## Cubic length scaling of band-edge delay in a finite grating

### Problem

A model silicon nitride waveguide carries a uniform, lossless Bragg grating.

- Length: $L=$ 1 mm
- Coupling coefficient (assumed): $\kappa=$ 10 mm$^{-1}$
- Group index of the waveguide without grating (assumed): $n_g=$ 2.0

Take $\kappa>0$ and $v_g=c/n_g$ as independent of frequency. Light enters at $z=0$; none enters at $z=L$.

For the first unit-transmission peak above the gap, find:

1. its frequency offset from the band edge;
2. its group delay;
3. the factor by which the delay grows when $L$ doubles at fixed $\kappa$, and the limiting power of $L$.

### Solution

**Convention.** Fields vary as $e^{-i\omega t}$, so the delay is $\tau=d\phi/d\omega$ with $\phi=\arg t$. The detuning is $\delta=(\omega-\omega_B)/v_g$, where $\omega_B$ is the Bragg frequency. With the fixed Bragg carriers factored out, the forward and backward envelopes obey

$$\frac{dA}{dz}=i\delta A+i\kappa B,\qquad \frac{dB}{dz}=-i\kappa A-i\delta B .$$

**Transmission.** The coefficient matrix $M$ satisfies $M^2=-\gamma^2\,\mathbb 1$ with $\gamma^2=\delta^2-\kappa^2$. Hence

$$e^{ML}=\mathbb 1\cos\gamma L+\frac{M}{\gamma}\sin\gamma L .$$

Since $\operatorname{tr}M=0$, $\det e^{ML}=1$. Setting $B(L)=0$ then gives

$$t=\frac{A(L)}{A(0)}=\frac{1}{\cos\gamma L-i(\delta/\gamma)\sin\gamma L},\qquad |t|^2=\frac{1}{1+(\kappa^2/\gamma^2)\sin^2\gamma L}.$$

Outside the gap, $|\delta|>\kappa$ and $\gamma$ is real. Unit transmission requires $\gamma L=m\pi$, $m=1,2,\dots$

**Delay.** The phase obeys $\tan\phi=(\delta/\gamma)\tan\gamma L$. Differentiate at a peak, where both tangents vanish, and use $d\gamma/d\delta=\delta/\gamma$:

$$\frac{d\phi}{d\delta}=\frac{\delta}{\gamma}\,L\,\frac{d\gamma}{d\delta}=L\frac{\delta^2}{\gamma^2}.$$

With $\delta^2=\kappa^2+(m\pi/L)^2$ and $d\delta/d\omega=1/v_g$,

$$\boxed{\tau_m=\frac{L}{v_g}\left[1+\left(\frac{\kappa L}{m\pi}\right)^2\right]}$$

**1. Frequency offset.** The upper band edge is at $\delta=\kappa$. For $m=1$,

$$\delta_1=\sqrt{\kappa^2+(\pi/L)^2}=10.48\ \text{mm}^{-1}.$$

With $v_g=$ 1.499 × 10⁸ m/s,

$$\Delta f=\frac{v_g(\delta_1-\kappa)}{2\pi}=11.5\ \text{GHz}.$$

**2. Group delay.** The transit time without grating is $L/v_g=$ 6.67 ps. The dimensionless ratio is $x=\kappa L/\pi=$ 3.18. Thus

$$\tau_1=(6.67\ \text{ps})(1+x^2)=74.3\ \text{ps}.$$

**3. Length scaling.** Doubling $L$ doubles both $L/v_g$ and $x$:

$$\frac{\tau_1(2L)}{\tau_1(L)}=\frac{2(1+4x^2)}{1+x^2}=7.46.$$

The delay becomes 554 ps. The factor is below 8 because the term linear in $L$ still contributes. For fixed $\kappa$, $v_g$ and $m$, the limit $\kappa L/(m\pi)\to\infty$ gives

$$\tau_m\to\frac{\kappa^2L^3}{m^2\pi^2v_g},$$

so the limiting power is 3 and the doubling factor tends to 8.

The full delay $\tau_1$ is compared with its cubic limit and with the transit time $L/v_g$ as the grating length varies, at fixed $\kappa=$ 10 mm$^{-1}$ and $n_g=$ 2.0. In short gratings the delay approaches the linear transit time, and in long ones it approaches the cubic limit. The two limiting lines cross at $L=\pi/\kappa=$ 0.314 mm, where the full delay is twice either of them.

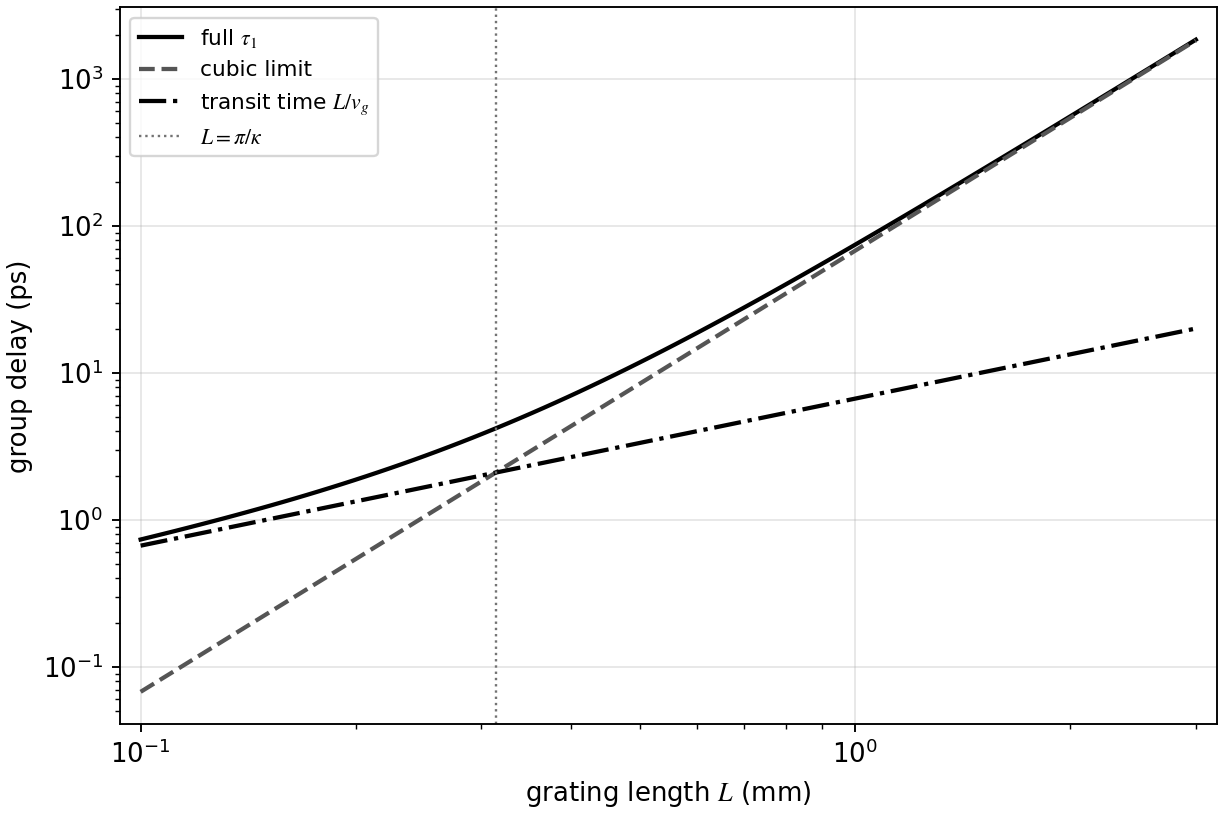

